# Charge-balance law for threshold drift

**Law.** Let a net electron current $I$ flow onto the floating gate of a memory cell. The threshold voltage $V_T$, measured at the control gate, then drifts at the rate

$$\frac{dV_T}{dt}=\frac{I}{C_{CG}},$$

and, while all terminal voltages are fixed, the floating-gate potential moves at the rate

$$\frac{dV_{FG}}{dt}=-\frac{I}{C_T}.$$

Here $C_{CG}$ is the capacitance between control gate and floating gate, and $C_T$ is the total capacitance of the floating gate.

**Conventions.**

- $Q$ is the net charge of the floating gate. Excess electrons make it negative.
- $I$ is the elementary charge $e$ times the net number of electrons that arrive per unit time. It is positive when electrons arrive, so that $dQ/dt=-I$. Charge is treated as continuous.
- All voltages refer to one common reference.
- $V_T$ is the control-gate voltage at which the cell carries a chosen reference drain current, with the other terminals at fixed read voltages. $V_T(t)$ is the value that a read would give if the charge $Q(t)$ were frozen.

**Premises.** Every conductor that couples to the floating gate is held at a set voltage. At the fixed read voltages, the drain current depends on the control-gate voltage and on $Q$ through $V_{FG}$ alone, and it rises strictly with $V_{FG}$. The capacitances are constant, except in Problem 4, where the channel charge is a nonlinear function of $V_{FG}$.

## Problem 1. Potential of the floating gate

The floating gate couples to the control gate through $C_{CG}$ and to the other terminals $j$ (source, drain, body, neighbouring lines) through $C_j$. Find $V_{FG}$ for a given charge $Q$ and given terminal voltages.

**Solution.** With $C_T=C_{CG}+\sum_j C_j$,

$$V_{FG}=\frac{Q-Q_0+C_{CG}V_{CG}+\sum_j C_jV_j}{C_T}. \tag{1}$$

The constant $Q_0$ collects the effect of work-function differences and of fixed charge in the dielectrics.

*Proof.* Each capacitor places on the floating gate a charge equal to its capacitance times the voltage across it. The sum of these charges, together with the constant offset, is the charge of the floating gate:

$$Q-Q_0=C_{CG}(V_{FG}-V_{CG})+\sum_j C_j(V_{FG}-V_j). \tag{2}$$

Collecting the terms in $V_{FG}$ gives $C_TV_{FG}$ on the right, less the weighted terminal voltages. Division by $C_T$ yields (1).

Two sensitivities follow from (1). A change of the control-gate voltage at fixed charge reaches the floating gate reduced by the factor $C_{CG}/C_T$. A change of the charge at fixed terminal voltages shifts $V_{FG}$ by $\Delta Q/C_T$.

## Problem 2. Motion of the potential during injection

Electrons arrive at the net rate $I/e$. Find $dV_{FG}/dt$, first for fixed terminal voltages and then for a control-gate voltage that changes with time while the other terminals stay fixed.

**Solution.** For fixed terminals,

$$\frac{dV_{FG}}{dt}=-\frac{I}{C_T}. \tag{3}$$

For a moving control gate,

$$\frac{dV_{FG}}{dt}=\frac{1}{C_T}\left(C_{CG}\frac{dV_{CG}}{dt}-I\right). \tag{4}$$

*Proof.* The floating gate is insulated, so its charge changes through the carriers that cross the dielectrics. Each arriving electron adds $-e$, hence

$$\frac{dQ}{dt}=-e\,\frac{I}{e}=-I.$$

Differentiate (1) with respect to time. The constant terms $Q_0$ and $C_jV_j$ drop out, which leaves

$$C_T\frac{dV_{FG}}{dt}=\frac{dQ}{dt}+C_{CG}\frac{dV_{CG}}{dt}.$$

Inserting $dQ/dt=-I$ gives (4), and setting $dV_{CG}/dt=0$ gives (3).

The term $C_{CG}\,dV_{CG}/dt$ in (4) moves the potential but carries no charge onto the floating gate. It therefore does not appear in $dQ/dt$.

## Problem 3. Drift of the threshold

Let $V^*$ be the floating-gate potential at which the cell carries the reference drain current, with the other terminals at the read voltages $U_j$. Find $V_T$ as a function of $Q$, and its rate of change.

**Solution.** The threshold is

$$V_T=\frac{C_TV^*-\sum_jC_jU_j-(Q-Q_0)}{C_{CG}}, \tag{5}$$

and its rate of change is

$$\frac{dV_T}{dt}=\frac{I}{C_{CG}}. \tag{6}$$

*Proof.* The drain current rises strictly with $V_{FG}$, so the reference current belongs to one value $V^*$, whatever the stored charge. At threshold, therefore, $V_{FG}=V^*$, $V_{CG}=V_T$ and $V_j=U_j$. Equation (2) becomes

$$Q-Q_0=C_{CG}(V^*-V_T)+\sum_jC_j(V^*-U_j).$$

Solving for $V_T$ gives (5). In (5) the charge $Q$ is the one quantity that changes with time, so

$$\frac{dV_T}{dt}=-\frac{1}{C_{CG}}\frac{dQ}{dt}=\frac{I}{C_{CG}}.$$

The two rates contain different capacitances because different quantities are held fixed. In (3) the terminals are fixed, and the new charge is shared among all capacitors. In (6) the control gate is readjusted until $V_{FG}$ is back at $V^*$. The voltages across the capacitors $C_j$ are then the same as before, and the whole change of charge sits on $C_{CG}$.

Integrating (6) over time shows that $N$ added electrons shift the threshold by

$$\Delta V_T=\frac{Ne}{C_{CG}}. \tag{7}$$

For fixed terminals, (3) and (6) combine to

$$\frac{dV_T}{dt}=-\frac{C_T}{C_{CG}}\,\frac{dV_{FG}}{dt}. \tag{8}$$

## Problem 4. A channel with nonlinear charge

The semiconductor under the tunnel oxide depletes and inverts, so its charge need not be linear in $V_{FG}$. Let the part of the floating-gate charge that faces the semiconductor be $q(V_{FG})$ at the programming voltages and $q_r(V_{FG})$ at the read voltages. Both functions are smooth and follow $V_{FG}$ without delay. The other capacitances $C_j$ remain constant. Find out which parts of the law survive.

**Solution.** Equation (6) holds unchanged. Equation (3) holds with the differential capacitance

$$C_T(V_{FG})=C_{CG}+\sum_jC_j+\frac{dq}{dV_{FG}}, \tag{9}$$

provided that this sum is positive.

*Proof.* At threshold the charge balance reads

$$Q-Q_0=C_{CG}(V^*-V_T)+\sum_jC_j(V^*-U_j)+q_r(V^*).$$

The term $q_r(V^*)$ is a constant, because $V^*$ and the read voltages are fixed. Differentiation gives $dQ/dt=-C_{CG}\,dV_T/dt$, which is (6).

During injection at fixed terminals the balance is

$$Q-Q_0=C_{CG}(V_{FG}-V_{CG})+\sum_jC_j(V_{FG}-V_j)+q(V_{FG}).$$

By the chain rule its time derivative is

$$-I=\left(C_{CG}+\sum_jC_j+\frac{dq}{dV_{FG}}\right)\frac{dV_{FG}}{dt},$$

and division by the bracket gives (3) with (9).

The threshold shift thus measures the injected charge through $C_{CG}$ alone, even when the channel capacitance changes during the pulse.

## Problem 5. Injection at fixed terminal voltages

The capacitances are constant again. Let the tunnelling current depend exponentially on the floating-gate potential,

$$I=I_0\exp\!\left(\frac{V_{FG}-V_{FG}(0)}{v}\right),\qquad v>0,$$

where $I_0$ is the current at $t=0$. Find the current and the threshold shift at time $t$, with all terminal voltages fixed.

**Solution.** With $\tau=vC_T/I_0$,

$$I(t)=\frac{I_0}{1+t/\tau},\qquad \Delta V_T(t)=\frac{vC_T}{C_{CG}}\ln\!\left(1+\frac{t}{\tau}\right). \tag{10}$$

The time needed for a prescribed shift is

$$t=\tau\left[\exp\!\left(\frac{C_{CG}\,\Delta V_T}{vC_T}\right)-1\right]. \tag{11}$$

*Proof.* Write $u=V_{FG}-V_{FG}(0)$. Equation (3) becomes

$$C_T\frac{du}{dt}=-I_0e^{u/v}.$$

Separate the variables and integrate from $u=0$ at $t=0$:

$$\int_0^u e^{-u'/v}\,du'=-\frac{I_0t}{C_T},\qquad\text{so}\qquad v\left(1-e^{-u/v}\right)=-\frac{I_0t}{C_T}.$$

Hence $e^{-u/v}=1+t/\tau$ and $u=-v\ln(1+t/\tau)$. The current is $I_0e^{u/v}$, which is the first part of (10). Equation (8) gives $\Delta V_T=-(C_T/C_{CG})\,u$, which is the second part. Solving that for $t$ yields (11).

At $t=0$ the slope of $\Delta V_T$ is $vC_T/(C_{CG}\tau)=I_0/C_{CG}$, in agreement with (6). Later the slope falls, because the stored electrons lower $V_{FG}$ and with it the current.

## Problem 6. A ramp that keeps the current constant

The current obeys the exponential law of Problem 5. The control-gate voltage now rises at a constant rate $r>0$, while the other terminals stay fixed. Find the current that can flow steadily, and show that other starting currents approach it.

**Solution.** The steady current is $I_s=C_{CG}r$, and with it the threshold rises as fast as the control gate:

$$\frac{dV_T}{dt}=r. \tag{12}$$

From any starting current $I_0>0$,

$$I(t)=\frac{I_s}{1+\left(I_s/I_0-1\right)\exp\!\left(-I_st/(vC_T)\right)}, \tag{13}$$

which tends to $I_s$.

*Proof.* The current is steady when $V_{FG}$ is steady. Equation (4) with $dV_{FG}/dt=0$ gives $I_s=C_{CG}r$, and (6) then gives (12).

For the approach, differentiate the exponential law and use (4):

$$\frac{dI}{dt}=\frac{I}{v}\frac{dV_{FG}}{dt}=\frac{I\,(I_s-I)}{vC_T}.$$

The substitution $y=1/I$ makes this equation linear:

$$\frac{dy}{dt}=\frac{1-I_sy}{vC_T}.$$

Its solution with $y(0)=1/I_0$ is

$$y=\frac{1}{I_s}+\left(\frac{1}{I_0}-\frac{1}{I_s}\right)e^{-I_st/(vC_T)}.$$

The reciprocal of $y$ is (13). The exponential vanishes as $t\to\infty$, so $I\to I_s$.

If the current starts at $I_0=I_s$, the second term of $y$ is zero and the current is constant from the beginning.

## Problem 7. A NAND cell at a given tunnelling current

A NAND cell has $C_{CG}$ = 0.02 fF. Electrons tunnel onto its floating gate with a current of 1 fA. The total capacitance is assumed to be $C_T$ = 0.03 fF, and the voltage scale of the exponential current law is assumed to be $v$ = 0.3 V.

1. Find the rates of $V_T$ and $V_{FG}$ at this current, the latter for fixed terminals.
2. Find the number of electrons and the time for a threshold shift of 1 V if a control-gate ramp keeps the current constant.
3. Find the time for the same shift if the terminals are fixed and the stated current is the starting value.

**Solution.**

| Quantity | Value |
|---|---|
| Threshold drift $dV_T/dt$ | 50 V/s |
| Fall rate of $V_{FG}$ at fixed terminals | 33.3 V/s |
| Threshold shift per electron | 8.01 mV |
| Electrons for the required shift | 125 |
| Time at constant current | 20 ms |
| Time at fixed terminals | 74.1 ms |

The threshold drift, the shift per electron, the electron count and the time at constant current follow from the given data. The fall rate of $V_{FG}$ and the time at fixed terminals also rest on the assumed parameters and belong to the model cell.

*Proof of part 1.* Equation (6) gives $dV_T/dt=I/C_{CG}$ = 50 V/s. Equation (3) gives $dV_{FG}/dt=-I/C_T$, a fall of 33.3 V/s. The threshold rises while the floating-gate potential falls, and the ratio of the two magnitudes is $C_T/C_{CG}$ = 1.50.

*Proof of part 2.* By (7), one electron shifts the threshold by $e/C_{CG}$ = 8.01 mV, so the required shift takes $N=C_{CG}\,\Delta V_T/e$ = 125 electrons. At constant current, (6) integrates to $t=C_{CG}\,\Delta V_T/I$ = 20 ms. By (12), the ramp that sustains this current has the rate $r$ = 50 V/s. Over the whole interval the control gate rises by $rt=\Delta V_T$, and $V_{FG}$ stays where it was.

*Proof of part 3.* The time constant is $\tau=vC_T/I_0$ = 9 ms, and the exponent in (11) is $C_{CG}\,\Delta V_T/(vC_T)$ = 2.22. Equation (11) then gives $t$ = 74.1 ms, which is 3.70 times the time at constant current. During this interval $V_{FG}$ falls by $C_{CG}\,\Delta V_T/C_T$ = 0.667 V, and the current drops from 1 fA to 0.108 fA. The number of electrons is the same as in part 2, because (7) contains neither the time nor the course of the current.

The time needed for a threshold shift is plotted against $\Delta V_T$ for both modes of injection, with $C_{CG}$ = 0.02 fF, $C_T$ = 0.03 fF, $v$ = 0.3 V and a starting current of 1 fA. The two curves leave the origin with the same slope. At constant current the time then grows in proportion to the shift, whereas at fixed terminals it climbs ever more steeply.

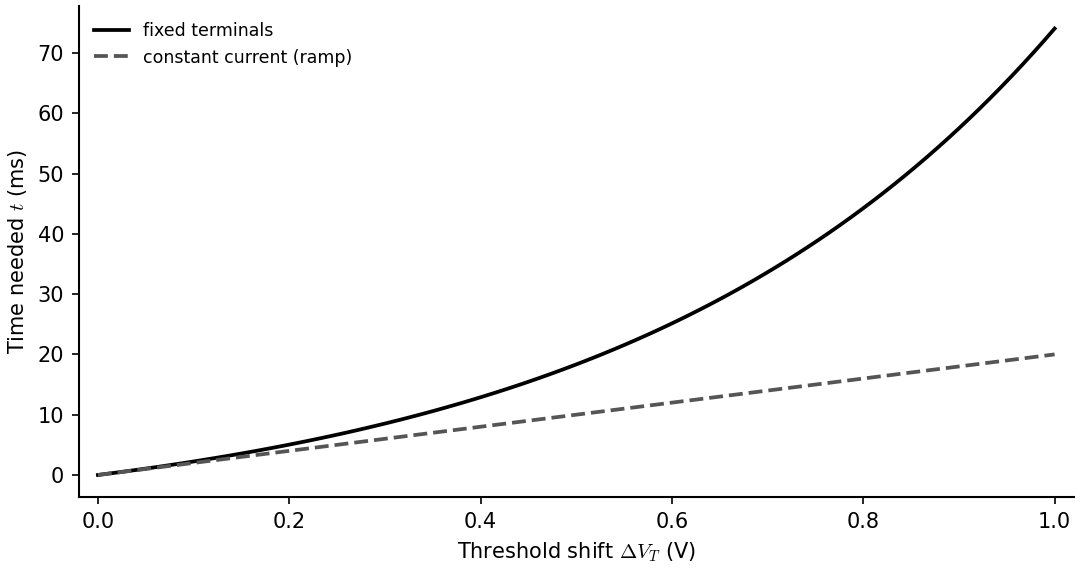

